# Donor density at the nucleus from the hyperfine splitting

A donor electron bound to a nucleus of spin 1/2 gives two lines in electron paramagnetic resonance (EPR). This page derives the relation between their separation $\Delta B$ in a field sweep and the probability density $|\psi(0)|^2$ of the electron at the nucleus. We first find the magnetic field of the nucleus and average it over the donor orbital, which gives the hyperfine constant $A$. We then diagonalise the spin Hamiltonian and express $A$ through $\Delta B$, with a bound on the error of the high-field formula.

## 1. Conventions and premises

We use SI units, with $e>0$, the Bohr magneton $\mu_B=e\hbar/2m_e$ and the nuclear magneton $\mu_N=e\hbar/2m_p$. The electron spin $\mathbf S$ and the nuclear spin $\mathbf I$ are measured in units of $\hbar$, so $A$ is an energy. The magnetic moments are

$$\boldsymbol\mu_e=-g\mu_B\,\mathbf S,\qquad \boldsymbol\mu_n=+g_n\mu_N\,\mathbf I. \tag{1}$$

We abbreviate $\kappa_e=g\mu_B$ and $\kappa_n=g_n\mu_N$, both energies per unit field, and take $0<\kappa_n<\kappa_e$. A moment $\boldsymbol\mu$ in a field $\mathbf B$ has the energy $-\boldsymbol\mu\cdot\mathbf B$. The nucleus sits at the origin, and $\mathbf n=\mathbf r/r$ is the radial unit vector.

The premises are these.

- **P1. One active electron.** One unpaired electron moves in a real, static potential around a fixed nucleus. All other electrons are paired and carry no spin density. Different donors do not interact.
- **P2. No spin–orbit coupling.** The motion is nonrelativistic, the state is a product of an orbital $\psi(\mathbf r)$ and a spin state, and $g$ is the free-electron value. Here $\psi$ is the whole orbital, including its variation on the atomic scale. Its density $\rho=|\psi|^2$ integrates to one.
- **P3. Symmetry.** The orbital level is nondegenerate, and the potential is invariant under the rotations of a regular tetrahedron centred on the nucleus. The twofold axes are $x$, $y$ and $z$.
- **P4. First order.** The magnetic interactions are treated in first-order degenerate perturbation theory among the spin states that belong to $\psi$. The orbital is thus taken to be unchanged by the fields.
- **P5. Small nucleus.** The nucleus has $I=1/2$ and is represented by a uniformly magnetised sphere of radius $R$. Near the origin $|\rho(\mathbf r)-\rho(0)|\le Cr$ for some constant $C$, which allows a cusp. The limit $R\to0$ is taken in the first-order energy.
- **P6. Measurement.** A static field $B$ along $z$ is swept at a fixed microwave frequency $\nu$, with $h\nu>A$. A weak microwave field along $x$ drives transitions through the operator $S_x$. The sample contains donors with both nuclear orientations.

Two properties of the orbital follow from P1 and P3. Because the orbital Hamiltonian is real, $\psi^*$ is an eigenfunction with the same energy as $\psi$. The level is nondegenerate, so the two are proportional and $\psi$ can be chosen real. For the same reason each tetrahedral rotation maps $\psi$ onto itself up to a phase, so $\rho$ is invariant under these rotations.

## 2. The magnetic field of the nucleus

The field of a point dipole grows as $1/r^3$ towards the origin, where the electron density is finite. We therefore compute the field of the sphere of P5, average it, and let the radius shrink afterwards.

The magnetisation of the sphere is $\mathbf M=\boldsymbol\mu_n/V$, with $V=4\pi R^3/3$. There are no free currents, so $\mathbf H=-\nabla\Phi$, and $\Phi$ obeys Laplace's equation inside and outside. Let $\theta$ be the angle from $\mathbf M$. The source is the normal component $M\cos\theta$ at the surface, so we take the solutions proportional to $\cos\theta$ that are regular at the origin and vanish at infinity:

$$\Phi_{\rm in}=c_1\,r\cos\theta,\qquad \Phi_{\rm out}=c_2\,\frac{\cos\theta}{r^2}.$$

Continuity of $\Phi$ at $r=R$ gives $c_2=c_1R^3$. The radial component of $\mathbf B=\mu_0(\mathbf H+\mathbf M)$ is continuous too, which gives

$$-c_1+M=\frac{2c_2}{R^3}=2c_1.$$

Hence $c_1=M/3$ and $c_2=MR^3/3=\mu_n/4\pi$. Inside the sphere $\mathbf H=-\mathbf M/3$, so the field there is uniform:

$$\mathbf B_n=\frac23\,\mu_0\mathbf M=\frac23\,\frac{\mu_0\boldsymbol\mu_n}{V}\qquad(r<R). \tag{2}$$

Outside, the gradient of $\Phi_{\rm out}$ gives the dipole field

$$\mathbf B_n=\frac{\mu_0}{4\pi}\,\frac{3\mathbf n(\mathbf n\cdot\boldsymbol\mu_n)-\boldsymbol\mu_n}{r^3}\qquad(r>R). \tag{3}$$

The volume integral of the inner field (2) is $\tfrac23\mu_0\boldsymbol\mu_n$, independent of $R$. The interior therefore keeps a finite weight as the sphere shrinks. Both expressions are linear in $\boldsymbol\mu_n$, so they carry over to the operator $\boldsymbol\mu_n=\kappa_n\mathbf I$.

## 3. Averaging over the orbital

By P4 the spin Hamiltonian is the expectation value of the magnetic interactions in the orbital $\psi$. The electron couples to a magnetic field through its motion and through its spin, and we take these in turn.

### The orbital motion

Let $\mathbf a$ be the vector potential of the applied and nuclear fields together. The term of the kinetic energy linear in $\mathbf a$ is $(e/2m_e)(\mathbf p\cdot\mathbf a+\mathbf a\cdot\mathbf p)$, with $\mathbf p=-i\hbar\nabla$. For a real orbital,

$$\int\psi\,(\mathbf p\cdot\mathbf a+\mathbf a\cdot\mathbf p)\,\psi\;d^3r=-i\hbar\int\nabla\cdot(\mathbf a\,\psi^2)\,d^3r=0.$$

The last step is the divergence theorem for a bound state that decays at infinity. The term quadratic in $\mathbf a$ is of second order in the fields and is dropped under P4. The orbital motion thus adds nothing to the spin Hamiltonian.

### The spin, outside the nucleus

The electron spin in the nuclear field has the energy

$$\mathcal H_{\rm hf}=\kappa_e\,\mathbf S\cdot\langle\mathbf B_n\rangle,\qquad \langle\mathbf B_n\rangle=\int\rho(\mathbf r)\,\mathbf B_n(\mathbf r)\,d^3r. \tag{4}$$

According to (3), the region $r>R$ contributes $(\mu_0/4\pi)\sum_jD_{ij}\,\mu_{n,j}$ to the component $i$ of the mean field, where

$$D_{ij}=\int_{r>R}\rho(\mathbf r)\,\frac{3n_in_j-\delta_{ij}}{r^3}\,d^3r.$$

This tensor vanishes, as three steps show.

1. The twofold rotation about $x$ maps $(x,y,z)$ to $(x,-y,-z)$. It leaves $\rho$ and the region of integration unchanged and reverses $n_xn_y$ and $n_xn_z$, so $D_{xy}=D_{xz}=0$. The twofold rotation about $y$ gives $D_{yz}=0$ in the same way.
2. The threefold rotation about the body diagonal permutes $x$, $y$ and $z$ cyclically, so $D_{xx}=D_{yy}=D_{zz}$.
3. The trace is zero because $3\,\mathbf n\cdot\mathbf n-3=0$. Three equal numbers with zero sum are each zero.

The outer field therefore averages to zero for every $R$. The argument requires tetrahedral symmetry of the density and holds whether or not the density is spherical.

### The spin, inside the nucleus

The inner field (2) is uniform, so its contribution to the mean field is $\tfrac23\mu_0\boldsymbol\mu_n\,\bar\rho$, where $\bar\rho$ is the mean of $\rho$ over the sphere. By P5,

$$|\bar\rho-\rho(0)|\le\frac{C}{V}\int_0^R r\;4\pi r^2\,dr=\frac34\,CR,$$

which tends to zero with $R$. In this limit the mean nuclear field acting on the electron spin is

$$\langle\mathbf B_n\rangle=\frac23\,\mu_0\,g_n\mu_N\,|\psi(0)|^2\;\mathbf I. \tag{5}$$

Inserting (5) in (4) gives the **Fermi contact interaction**

$$\mathcal H_{\rm hf}=A\,\mathbf S\cdot\mathbf I,\qquad A=\frac23\,\mu_0\,g\mu_B\,g_n\mu_N\,|\psi(0)|^2. \tag{6}$$

For $g_n>0$ and $\psi(0)\ne0$, the case treated from here on, $A$ is positive. The interaction is a scalar product of the two spins, so the spectrum does not depend on the direction of the applied field relative to the crystal axes.

## 4. The same coefficient from the electron's current

The energy (6) can also be computed as that of the nuclear moment in the field of the electron. For a spherical density this gives a derivation of the factor $2/3$ that uses no model of the nuclear interior.

Let the electron moment $\mu_e$ point along $\hat{\mathbf z}$. The magnetisation $\mu_e\rho(r)\hat{\mathbf z}$ is equivalent to the current density

$$\mathbf J=\nabla\times(\mu_e\rho\,\hat{\mathbf z})=\mu_e\,\rho'(r)\;\mathbf n\times\hat{\mathbf z}.$$

The Biot–Savart law gives the field at the origin as $(\mu_0/4\pi)\int\mathbf n\times\mathbf J\;r^{-2}\,d^3r$. Its transverse components vanish on integration over the azimuth. The $z$ component of $\mathbf n\times(\mathbf n\times\hat{\mathbf z})$ is $-\sin^2\theta$, with $\theta$ now measured from $\hat{\mathbf z}$, so

$$B_e(0)=-\frac{\mu_0\mu_e}{2}\int_0^\pi\sin^3\theta\,d\theta\int_0^\infty\rho'(r)\,dr=\frac23\,\mu_0\,\mu_e\,\rho(0).$$

Here the angular integral is $4/3$ and the radial one is $-\rho(0)$. The energy of the nucleus in this field is $-\tfrac23\mu_0\rho(0)\,\boldsymbol\mu_e\cdot\boldsymbol\mu_n$. With the moments (1) this is (6), with the same sign and coefficient.

## 5. Spin levels in the applied field

Adding the Zeeman energies of the two moments to (6) gives

$$\mathcal H=\kappa_eB\,S_z-\kappa_nB\,I_z+A\,\mathbf S\cdot\mathbf I. \tag{7}$$

We use the basis $|m_S\,m_I\rangle$ and write $+$ and $-$ for the projections $\pm1/2$, with the electron first. In terms of raising and lowering operators,

$$\mathbf S\cdot\mathbf I=S_zI_z+\tfrac12\,(S_+I_-+S_-I_+).$$

Each term conserves $m_S+m_I$. The states $|{+}{+}\rangle$ and $|{-}{-}\rangle$ have no partner with the same sum, so they are eigenstates, with the energies

$$E_{++}=\frac A4+\frac{(\kappa_e-\kappa_n)B}{2},\qquad E_{--}=\frac A4-\frac{(\kappa_e-\kappa_n)B}{2}. \tag{8}$$

The remaining states $|{+}{-}\rangle$ and $|{-}{+}\rangle$ are coupled by the spin-exchange term. In this pair the Hamiltonian is the matrix

$$-\frac A4\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac12\begin{pmatrix}(\kappa_e+\kappa_n)B&A\\A&-(\kappa_e+\kappa_n)B\end{pmatrix}.$$

Define an energy $W$ and a mixing angle $\chi$, which lies between $0$ and $\pi/4$ for $B>0$, by

$$W=\sqrt{(\kappa_e+\kappa_n)^2B^2+A^2},\qquad \tan2\chi=\frac{A}{(\kappa_e+\kappa_n)B}. \tag{9}$$

The second matrix then has the diagonal entries $\pm W\cos2\chi$ and the off-diagonal entries $W\sin2\chi$. Its trace is zero and its determinant is $-W^2$, so its eigenvalues are $\pm W$. The upper and lower levels of the pair are

$$E_u=-\frac A4+\frac W2,\qquad E_l=-\frac A4-\frac W2, \tag{10}$$

and their eigenstates are

$$|u\rangle=\cos\chi\,|{+}{-}\rangle+\sin\chi\,|{-}{+}\rangle,\qquad |l\rangle=-\sin\chi\,|{+}{-}\rangle+\cos\chi\,|{-}{+}\rangle.$$

Equations (8) and (10) are the Breit–Rabi levels for $I=1/2$.

## 6. The two EPR lines

### Which transitions are driven

By Fermi's golden rule, the rate of a transition under the weak drive of P6 is proportional to the squared matrix element of $S_x$. This operator reverses $m_S$, with matrix element $1/2$, and leaves $m_I$ unchanged. Applied to the eigenstates it gives

$$\langle{+}{+}|S_x|l\rangle=\langle u|S_x|{-}{-}\rangle=\tfrac12\cos\chi,$$

$$\langle{+}{+}|S_x|u\rangle=-\langle{-}{-}|S_x|l\rangle=\tfrac12\sin\chi.$$

The squared elements of the second pair are smaller than those of the first by the factor $\tan^2\chi$, which tends to zero at high field. The first pair is the EPR doublet.

The transition $l\to{+}{+}$ has the energy $E_{++}-E_l$, and the transition ${-}{-}\to u$ has the energy $E_u-E_{--}$. From (8) and (10) these are $f(B)+A/2$ and $f(B)-A/2$ respectively, where

$$f(B)=\frac{(\kappa_e-\kappa_n)B+W(B)}{2}. \tag{11}$$

At any fixed field the two transition energies differ by $A$. In a field sweep the photon energy is fixed instead, and the lines appear at the fields $B_1$ and $B_2$ that satisfy

$$f(B_1)=h\nu-\frac A2,\qquad f(B_2)=h\nu+\frac A2. \tag{12}$$

### The resonance fields

Equation (9) gives $dW/dB=(\kappa_e+\kappa_n)\cos2\chi$. With $\cos2\chi=1-2\sin^2\chi$, the slope of $f$ is

$$f'(B)=\kappa_e-(\kappa_e+\kappa_n)\sin^2\chi. \tag{13}$$

Since $\sin^2\chi<1/2$ and $\kappa_n<\kappa_e$, the slope is positive, and $f$ rises without bound from $f(0)=A/2$. The condition $h\nu>A$ of P6 puts both right-hand sides of (12) above $A/2$. Each equation therefore has one positive solution, and the spacing $\Delta B=B_2-B_1$ is positive.

To solve $f(B)=U$, isolate $W=2U-(\kappa_e-\kappa_n)B$ and square it:

$$4\kappa_e\kappa_nB^2+4U(\kappa_e-\kappa_n)B-(4U^2-A^2)=0.$$

For $U>A/2$ the two roots have opposite signs. The positive one is

$$B(U)=\frac{4U^2-A^2}{2\left[U(\kappa_e-\kappa_n)+\sqrt{U^2(\kappa_e+\kappa_n)^2-\kappa_e\kappa_nA^2}\right]}, \tag{14}$$

so that $B_1=B(h\nu-A/2)$ and $B_2=B(h\nu+A/2)$.

### The high-field limit

For $\kappa_eB\gg A$, expanding the square root in (11) gives

$$f(B)=\kappa_eB+\frac{A^2}{4(\kappa_e+\kappa_n)B}+\dots$$

The nuclear Zeeman energy has cancelled from the leading term, because in this limit the transitions leave $m_I$ unchanged. Keeping that term in (12) gives $B_1=(h\nu-A/2)/\kappa_e$ and $B_2=(h\nu+A/2)/\kappa_e$, and hence

$$\Delta B=\frac{A}{g\mu_B}. \tag{15}$$

The low-field line belongs to $m_I=+1/2$. For that orientation the mean nuclear field (5) adds to the applied field, so less applied field is needed for resonance.

### A bound on the error of the high-field limit

Subtract the two equations (12) and use the slope (13):

$$A=\int_{B_1}^{B_2}f'(B)\,dB=\kappa_e\,\Delta B-\int_{B_1}^{B_2}(\kappa_e+\kappa_n)\sin^2\chi\;dB.$$

The last integrand is positive, so $A<\kappa_e\Delta B$. For a bound on the other side, use $\sin\chi<\tan\chi<\tfrac12\tan2\chi$, which holds for $0<\chi<\pi/4$. With (9) and $B\ge B_1$,

$$(\kappa_e+\kappa_n)\sin^2\chi<\frac{A^2}{4(\kappa_e+\kappa_n)B^2}<\frac{A^2}{4\kappa_eB_1^2}<\kappa_e\left(\frac{\Delta B}{2B_1}\right)^2,$$

where the last step uses $A<\kappa_e\Delta B$. Integrating over the interval of length $\Delta B$ and dividing by $\kappa_e\Delta B$ gives

$$1-\left(\frac{\Delta B}{2B_1}\right)^2<\frac{A}{g\mu_B\,\Delta B}<1. \tag{16}$$

The error of (15) is thus bounded by the square of a ratio of two fields that are read from the spectrum itself.

## 7. The density at the nucleus

Solve (6) for the density and insert $A=g\mu_B\Delta B$ from (15):

$$\boxed{\;|\psi(0)|^2=\frac{3A}{2\mu_0\,g\mu_B\,g_n\mu_N}=\frac{3\,\Delta B}{2\mu_0\,g_n\mu_N}\;} \tag{17}$$

The first form holds under P1 to P5. The second also needs P6 and the high-field limit $\Delta B\ll B_1$. By (16) it lies above the first, by less than the fraction $(\Delta B/2B_1)^2$ of its own value.

The factor $g\mu_B$ has cancelled, because the electron moment couples in the same way to the applied field and to the nuclear field. The spacing is the difference between the mean nuclear fields (5) for $m_I=+1/2$ and $m_I=-1/2$. The concentration of donors does not enter either: $|\psi(0)|^2$ is the probability per unit volume for the electron of a single donor.

## 8. Numerical illustration: phosphorus in silicon

Take a phosphorus donor doublet in silicon with a given spacing of 4.2 mT, recorded at a given frequency of 9.5 GHz. We model the donor by P1 to P6, with an assumed nuclear spin $I=1/2$ and an assumed nuclear g-factor $g_n$ = 2.26. By P2, $g$ = 2.0023. The numbers below are results of this model.

**Hyperfine constant.** Equation (15) gives $A$ = 4.87 × 10⁻⁷ eV, or $A/h$ = 118 MHz. The mean nuclear field on the electron is plus or minus 2.1 mT, according to the nuclear orientation.

**High-field condition.** The ratio $A/h\nu$ is 0.0124, so the condition $h\nu>A$ is met. Adjusting $A$ in (14) until the two fields differ by the given spacing places the lines at $B_1$ = 336.9 mT and $B_2$ = 341.1 mT. The adjusted $A$ lies below the high-field value by the fraction 3.84 × 10⁻⁵. This is within the bound $(\Delta B/2B_1)^2$ = 3.89 × 10⁻⁵ set by (16).

The error of the high-field formula (15) stays below the bound (16) and approaches it as the frequency rises, where both fall as $1/\nu^2$. The two are plotted against $\nu$ for a fixed spacing of 4.2 mT and $g_n$ = 2.26, with $A$ adjusted in (14) at each frequency. The bound overstates the error appreciably only at the low end, where $h\nu$ is no longer large compared with $A$.

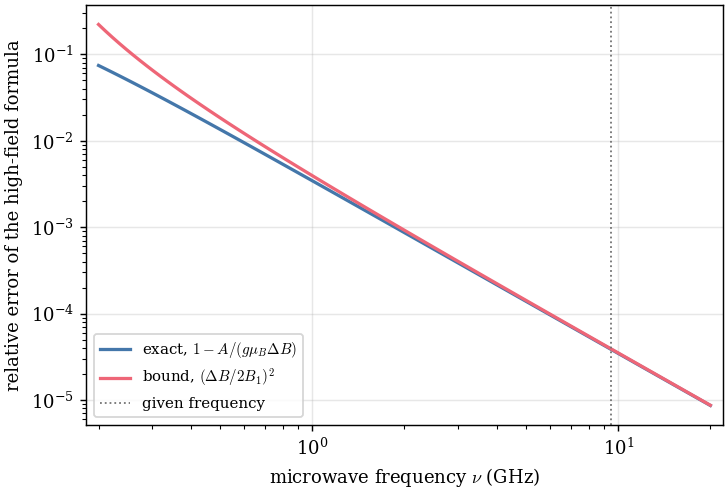

**Density at the nucleus.** Equation (17) gives

$|\psi(0)|^2$ = 4.39 × 10²³ cm$^{-3}$,

which is 0.439 per cubic ångström.

**What this requires of the orbital.** Consider a smooth hydrogenic envelope $F(r)=(\pi a_*^3)^{-1/2}e^{-r/a_*}$, the ground state of a particle of mass $m^*$ in the screened potential $-e^2/4\pi\varepsilon_0\varepsilon_r r$. Its radius is $a_*=\varepsilon_r(m_e/m^*)\,a_0$, where $a_0$ is the Bohr radius. We take the compiled static dielectric constant of silicon, $\varepsilon_r$ = 11.7 (Ioffe Institute), and an assumed isotropic mass ratio $m^*/m_e$ = 0.3. Then $a_*$ = 2.06 nm, and $|F(0)|^2=1/\pi a_*^3$ is 3.62 × 10¹⁹ cm$^{-3}$.

Used in place of $|\psi(0)|^2$ in (17), this density would give a spacing of 3.46 × 10⁻⁴ mT, far below the given 4.2 mT. The envelope alone therefore cannot be the orbital $\psi$ of P2. To produce the given spacing, the orbital of the model must have a density at the phosphorus nucleus 1.2 × 10⁴ times that of the envelope.